# Margin comments: the elastic constants of quasicrystals

**The result under comment.** An icosahedral quasicrystal has five elastic constants at quadratic order: $\lambda,\mu$ for the phonon strain $\varepsilon$, $K_1,K_2$ for the phason gradient $W$, and $K_3$ for their coupling. The energy density is

$$f=\tfrac12\lambda(\mathrm{tr}\,\varepsilon)^2+\mu\,\varepsilon{:}\varepsilon+\tfrac12K_1|W_4|^2+\tfrac12K_2|W_5|^2+K_3\,B(\varepsilon,W).$$

Here $W_4$ and $W_5$ are the parts of $W$ in invariant subspaces of dimension 4 and 5, and $B$ is a bilinear form found below. A decagonal quasicrystal of Laue class 10/mmm has $5+3+1=9$ constants.

**Premises.** The energy density is quadratic in first gradients. The reference state carries no stress and no phason force. Uniform shifts of either field and rigid rotations cost no energy. The notation is $\varepsilon_{ij}=\tfrac12(\partial_ju_i+\partial_iu_j)$, $W_{ij}=\partial_jw_i$, $A{:}B=\sum_{ij}A_{ij}B_{ij}$, $|A|^2=A{:}A$ and $\tau=(1+\sqrt5)/2$, so that $\tau^2=\tau+1$.

## 1. "There is a second displacement field"

Let the density be built from waves along the six fivefold axes. With twofold axes as coordinate axes, and $c=1/\sqrt{\tau+2}$, their unit vectors are

$$n_{1,2}=c(1,\pm\tau,0),\quad n_{3,4}=c(0,1,\pm\tau),\quad n_{5,6}=c(\pm\tau,0,1).$$

No nonzero integer combination of them vanishes, because $1$ and $\tau$ are independent over the integers. The six wave phases $\varphi_a$ are therefore independent, and six numbers are needed to describe them. Introduce

$$m_{1,2}=c(\tau,\mp1,0),\quad m_{3,4}=c(0,\tau,\mp1),\quad m_{5,6}=c(\mp1,0,\tau).$$

Direct multiplication gives

$$n_a\cdot n_b+m_a\cdot m_b=2\delta_{ab},\qquad n_a\cdot n_b=\pm\tfrac1{\sqrt5}\quad(a\ne b).$$

The first relation says that the six-component vectors $(n_a,m_a)/\sqrt2$ are orthonormal. Hence any set of phases can be written in one way as $\varphi_a=q\,(n_a\cdot u+m_a\cdot w)$, with $q$ the wave number. This defines $u$ and $w$. The unit length of $m_a$ fixes the scale of $w$, and with it the scale of $K_1,K_2,K_3$.

## 2. "$w$ is a vector, but it turns differently"

A rotation $g$ of the icosahedral group $Y$ permutes the axes up to sign: $gn_a=\pm n_b$. Apart from the common factor $c$, the $n_a$ have entries of the form $r+s\sqrt5$ with rational $r,s$. Three of them form a basis, so the entries of $g$ have this form too.

Replace $\sqrt5$ by $-\sqrt5$, which sends $\tau$ to $1-\tau=-1/\tau$. This replacement respects sums and products, so it turns $g$ into another orthogonal matrix $g'$ and preserves the group multiplication. It also turns $n_a/c$ into $m_a/(c\tau)$. Therefore $g'm_a=\pm m_b$, with the same $b$ and the same sign as for $n_a$.

The phases are permuted with these signs, hence $u\to gu$ and $w\to g'w$. For the rotation by $2\pi/5$ about $n_1$,

$$g=\tfrac12\begin{pmatrix}1&\tau-1&\tau\\ \tau-1&\tau&-1\\ -\tau&1&\tau-1\end{pmatrix},\qquad
g'=\tfrac12\begin{pmatrix}1&-\tau&1-\tau\\ -\tau&1-\tau&-1\\ \tau-1&1&-\tau\end{pmatrix}.$$

The traces are $\tau=1+2\cos(2\pi/5)$ and $1-\tau=1+2\cos(4\pi/5)$. A fivefold turn of $u$ thus comes with a turn of $w$ through twice the angle, up to its sense.

## 3. "Six strain components, but nine phason components"

A small rigid rotation is an antisymmetric $\partial_ju_i$ at $w=0$. It costs nothing, so $u$ enters through the six components of $\varepsilon$. An antisymmetric $W$ is not a rigid rotation, and no premise removes it. All nine components stay. They transform as

$$\varepsilon\to g\,\varepsilon\,g^{T},\qquad W\to g'\,W\,g^{T}.$$

Inversion reverses $x$, $u$ and $w$ together and leaves both gradients unchanged. The full group $Y_h$ therefore gives the same conditions as $Y$.

## 4. "Group theory gives $2+2+1$"

For real representations with characters $\chi$ and $\chi'$, the numbers of independent invariants are

$$N_{\rm quad}=\frac1{|Y|}\sum_g\tfrac12\left[\chi(g)^2+\chi(g^2)\right],\qquad N_{\rm coupling}=\frac1{|Y|}\sum_g\chi(g)\chi'(g).$$

The first formula counts symmetric forms on one space. The second counts bilinear forms between two spaces. The strain has $\chi_\varepsilon(g)=\tfrac12[\chi_u(g)^2+\chi_u(g^2)]$, and the phason gradient has $\chi_W=\chi_w\chi_u$.

| Class | $E$ | $12\,C_5$ | $12\,C_5^2$ | $20\,C_3$ | $15\,C_2$ |
|---|---|---|---|---|---|
| $\chi_u$ | $3$ | $\tau$ | $1-\tau$ | $0$ | $-1$ |
| $\chi_w$ | $3$ | $1-\tau$ | $\tau$ | $0$ | $-1$ |
| $\chi_\varepsilon(g)$ | $6$ | $1$ | $1$ | $0$ | $2$ |
| $\chi_W(g)$ | $9$ | $-1$ | $-1$ | $0$ | $1$ |
| $\chi_\varepsilon(g^2)$ | $6$ | $1$ | $1$ | $0$ | $6$ |
| $\chi_W(g^2)$ | $9$ | $-1$ | $-1$ | $0$ | $9$ |

With $|Y|=1+12+12+20+15$,

$$N_\varepsilon=\frac{(6^2+6)+24(1+1)+15(2^2+6)}{2|Y|}=2,$$

$$N_W=\frac{(9^2+9)+24(1-1)+15(1+9)}{2|Y|}=2,$$

$$N_{\varepsilon W}=\frac{6\cdot9-12-12+15\cdot2}{|Y|}=1.$$

The sum is five.

## 5. "The strain is $1+5$, the phason gradient $4+5$"

The mean of $\chi^2$ over the group is the sum of squared multiplicities of the irreducible parts. It equals 2 for $\chi_\varepsilon$ and 2 for $\chi_W$, so each space splits into two inequivalent irreducible parts.

The trace of $\varepsilon$ is one invariant part, which leaves a part of dimension 5. The mean of $\chi_W$ is $(9-12-12+15)/|Y|=0$, so $W$ contains no invariant component. Since $N_{\varepsilon W}=1$, the two spaces share one part. It cannot be the trivial one, hence it is the five-dimensional one. The remainder of $W$ has dimension $9-5=4$.

## 6. "Projecting out the five"

The counting does not show where the subspaces lie. The six axes do. Put $A_a=m_an_a^{T}$. A rotation sends $A_a$ to $A_b$, because the two signs multiply to $+1$. The span of the $A_a$ is therefore invariant. For $a\ne b$, comment 1 gives $m_a\cdot m_b=-n_a\cdot n_b$, so

$$A_a{:}A_b=(m_a\cdot m_b)(n_a\cdot n_b)=\begin{cases}1&a=b\\-\tfrac15&a\neq b.\end{cases}$$

This $6\times6$ matrix is $\tfrac65$ times the unit matrix minus $\tfrac15$ times the matrix of ones. Its eigenvalue on $(1,\dots,1)$ is $0$, which means $\sum_aA_a=0$. On the five-dimensional space of zero-sum vectors it is $\tfrac65$. The span thus has dimension 5, and with $t_a=A_a{:}W=m_a\cdot Wn_a$,

$$W_5=\tfrac56\sum_at_aA_a,\qquad |W_5|^2=\tfrac56\sum_at_a^2,\qquad W_4=W-W_5.$$

To see that this is the projection, insert $W=A_b$. The sum becomes $\tfrac56\left(\tfrac65A_b-\tfrac15\sum_aA_a\right)=A_b$. A matrix orthogonal to all $A_a$ gives zero.

## 7. "In Cartesian components"

Since $c^2=1/(\sqrt5\,\tau)$,

$$t_{1,2}=\tfrac1{\sqrt5}\left[W_{11}-W_{22}\pm(\tau W_{12}-\tau^{-1}W_{21})\right],$$

and the other pairs follow by the cyclic change $1\to2\to3\to1$. In the sum of squares over each pair the cross terms cancel:

$$|W_5|^2=\tfrac13\sum_{\rm cyc}\left[(W_{11}-W_{22})^2+(\tau W_{12}-\tau^{-1}W_{21})^2\right].$$

Subtracting this from $|W|^2$ and using $\tau^2+\tau^{-2}=3$ gives

$$|W_4|^2=\tfrac13(\mathrm{tr}\,W)^2+\tfrac13\sum_{\rm cyc}(\tau^{-1}W_{12}+\tau W_{21})^2.$$

## 8. "There is one coupling"

Let $s_a=n_a\cdot\varepsilon n_a$. The matrices $n_an_a^{T}-\tfrac13\mathbf 1$ have mutual products $\tfrac23$ for $a=b$ and $\tfrac15-\tfrac13=-\tfrac2{15}$ otherwise. The eigenvalues are $0$ on $(1,\dots,1)$ and $\tfrac45$ on zero-sum vectors. By the argument of comment 6, the deviator $e=\varepsilon-\tfrac13(\mathrm{tr}\,\varepsilon)\mathbf 1$ obeys

$$|e|^2=\sum_ax_a^2,\qquad x_a=\sqrt{\tfrac54}\left(s_a-\tfrac13\mathrm{tr}\,\varepsilon\right).$$

Likewise $|W_5|^2=\sum_ay_a^2$ with $y_a=\sqrt{5/6}\;t_a$. Both sets have zero sum, and a rotation permutes both in the same way. Hence $\sum_ax_ay_a$ is invariant, and since $N_{\varepsilon W}=1$ every coupling is a multiple of it. Define

$$B(\varepsilon,W)=\sum_ax_ay_a=\frac5{2\sqrt6}\sum_as_at_a.$$

The trace dropped out because $\sum_at_a=0$. Inserting $s_{1,2}=c^2(\varepsilon_{11}+\tau^2\varepsilon_{22}\pm2\tau\varepsilon_{12})$ and its cyclic partners, and collecting the factor of each $W_{ij}$, yields

$$B=\frac1{\sqrt6}\sum_{\rm cyc}\left[W_{11}(-\varepsilon_{11}+\tau\varepsilon_{22}-\tau^{-1}\varepsilon_{33})+2\varepsilon_{12}(\tau W_{12}-\tau^{-1}W_{21})\right].$$

The form of $f$ is now complete. $(\mathrm{tr}\,\varepsilon)^2$ and $\varepsilon{:}\varepsilon$ are two independent strain invariants, $|W_4|^2$ and $|W_5|^2$ are two independent phason invariants, and $B$ is the coupling. These numbers match the counts of comment 4, so no further term exists. In particular, the phonon part has the isotropic form.

## 9. "Stability couples $\mu$, $K_2$ and $K_3$"

In the variables of comment 8,

$$f=\tfrac12\left(\lambda+\tfrac23\mu\right)(\mathrm{tr}\,\varepsilon)^2+\tfrac12K_1|W_4|^2+\sum_a\left(\mu x_a^2+\tfrac12K_2y_a^2+K_3x_ay_a\right).$$

For $K_2\neq0$ the bracket equals

$$\tfrac12K_2\left(y_a+\frac{K_3}{K_2}x_a\right)^2+\left(\mu-\frac{K_3^2}{2K_2}\right)x_a^2.$$

The trace, $W_4$, $x$ and $y$ can be chosen independently. So $f$ is positive for every nonzero pair $(\varepsilon,W)$ if and only if

$$\lambda+\tfrac23\mu>0,\quad K_1>0,\quad K_2>0,\quad 2\mu K_2>K_3^2.$$

If $W$ is free to minimise $f$ at fixed strain, then $W_4=0$ and $y_a=-K_3x_a/K_2$. The shear modulus drops from $\mu$ to

$$\mu_{\rm r}=\mu-\frac{K_3^2}{2K_2},$$

and the bulk modulus $\lambda+\tfrac23\mu$ is unchanged.

## 10. "Laue class 10/mmm gives nine"

Take axis 3 as the tenfold axis and axis 1 along a twofold axis. The premise here is a two-component $w$ that turns by $3\theta$ when the crystal turns by $\theta=\pi k/5$, and that is reflected by the ten twofold rotations about in-plane axes. The axes of $w$ are chosen so that the rotation about axis 1 maps $(w_1,w_2)$ to $(w_1,-w_2)$. Inversion again leaves all gradients unchanged, which leaves a group of twenty rotations.

For the ten rotations about axis 3,

$$\chi_\varepsilon=2+2\cos\theta+2\cos2\theta,\qquad \chi_W=2\cos3\theta(1+2\cos\theta)=2\cos2\theta+2\cos3\theta+2\cos4\theta.$$

For the in-plane axes $\chi_\varepsilon=2$ and $\chi_W=0$, while $g^2=E$ gives 6 in both cases. Over the ten values of $\theta$, the product $\cos p\theta\cos p'\theta$ with $p,p'$ from 1 to 4 averages to $\tfrac12$ if $p=p'$ and to $0$ otherwise. With the two halves of the group written one after the other,

$$N_\varepsilon=\tfrac12\left[\tfrac{8+2}2+\tfrac{4+6}2\right]=5,\quad N_W=\tfrac12\left[\tfrac{6+0}2+\tfrac{0+6}2\right]=3,\quad N_{\varepsilon W}=\tfrac12[2+0]=1.$$

The forms follow from the angles. The five strain invariants are $\varepsilon_{33}^2$, $\varepsilon_{33}(\varepsilon_{11}+\varepsilon_{22})$, $(\varepsilon_{11}+\varepsilon_{22})^2$, $(\varepsilon_{11}-\varepsilon_{22})^2+4\varepsilon_{12}^2$ and $\varepsilon_{13}^2+\varepsilon_{23}^2$. The combinations

$$(W_{11}+W_{22})+i(W_{21}-W_{12}),\quad W_{13}+iW_{23},\quad (W_{11}-W_{22})+i(W_{21}+W_{12})$$

turn by $2\theta$, $3\theta$ and $4\theta$, and their squared moduli are the three phason invariants. The strain combination $\varepsilon_{11}-\varepsilon_{22}+2i\varepsilon_{12}$ turns by $2\theta$ and pairs with the first of them:

$$(\varepsilon_{11}-\varepsilon_{22})(W_{11}+W_{22})+2\varepsilon_{12}(W_{21}-W_{12}).$$

This is the real part of a product with one factor conjugated. The twofold rotation about axis 1 reverses $\varepsilon_{12}$, $W_{12}$ and $W_{21}$ and keeps $\varepsilon_{11}$, $\varepsilon_{22}$, $W_{11}$ and $W_{22}$. The imaginary part then changes sign and is excluded.

## 11. Numbers for the icosahedral Al-Pd-Mn setting

Consider a model solid with the icosahedral symmetry of this setting. All five constants are assumed: $\lambda=$ 75 GPa, $\mu=$ 65 GPa, $K_1=$ 0.05 GPa, $K_2=$ 0.1 GPa and $K_3=$ 0.5 GPa. The results belong to the model.

The bulk modulus is 118 GPa. Stability requires $|K_3|<\sqrt{2\mu K_2}=$ 3.61 GPa, which the assumed value satisfies.

The relaxed shear modulus $\mu_{\rm r}$ is plotted against $K_3$, with $\mu=$ 65 GPa and $K_2=$ 0.1 GPa held fixed. It falls quadratically from $\mu$ at $K_3=0$ towards zero at the stability limit. At the assumed $K_3$ it is still close to the value $\mu$ for $W=0$.

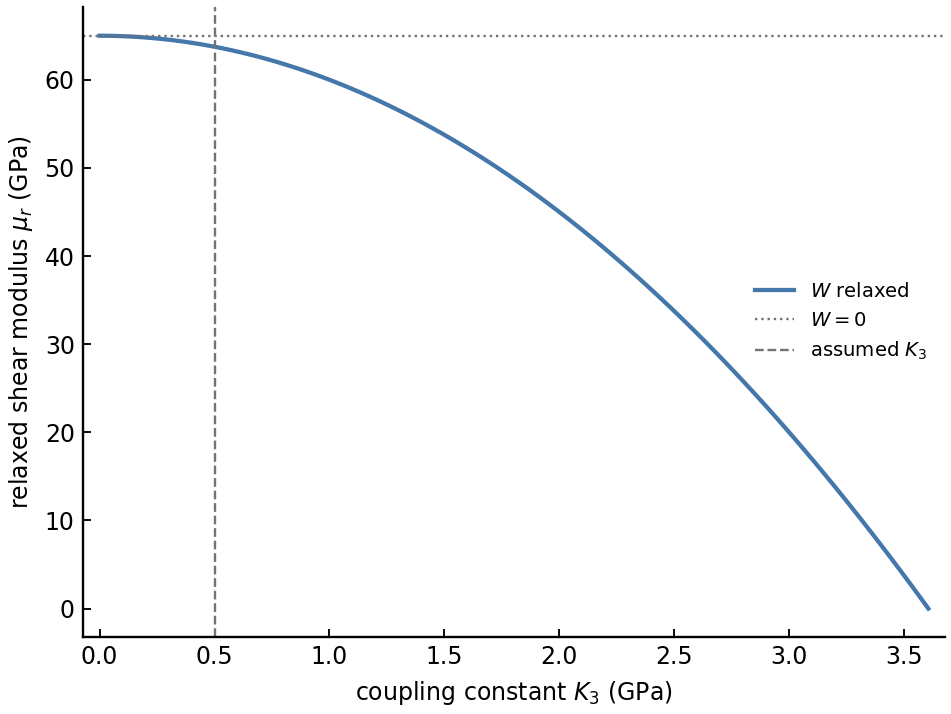

Impose $\varepsilon_{12}=$ 0.001 with all other strains zero. Minimising $f$ over $W$ gives

$$W_{12}=-\sqrt{\tfrac23}\,\tau\,\frac{K_3}{K_2}\,\varepsilon_{12},\qquad W_{21}=\sqrt{\tfrac23}\,\tau^{-1}\frac{K_3}{K_2}\,\varepsilon_{12},$$

and zero for the other seven components. The values are $W_{12}=$ −0.00661 and $W_{21}=$ 0.00252.

With $W$ held at zero the shear stress is $2\mu\varepsilon_{12}=$ 130.0 MPa. With $W$ relaxed the modulus is $\mu_{\rm r}=$ 63.75 GPa and the stress is $2\mu_{\rm r}\varepsilon_{12}=$ 127.5 MPa. The coupling constant $K_3$ thus lowers the shear stiffness of the model by 1.92 %.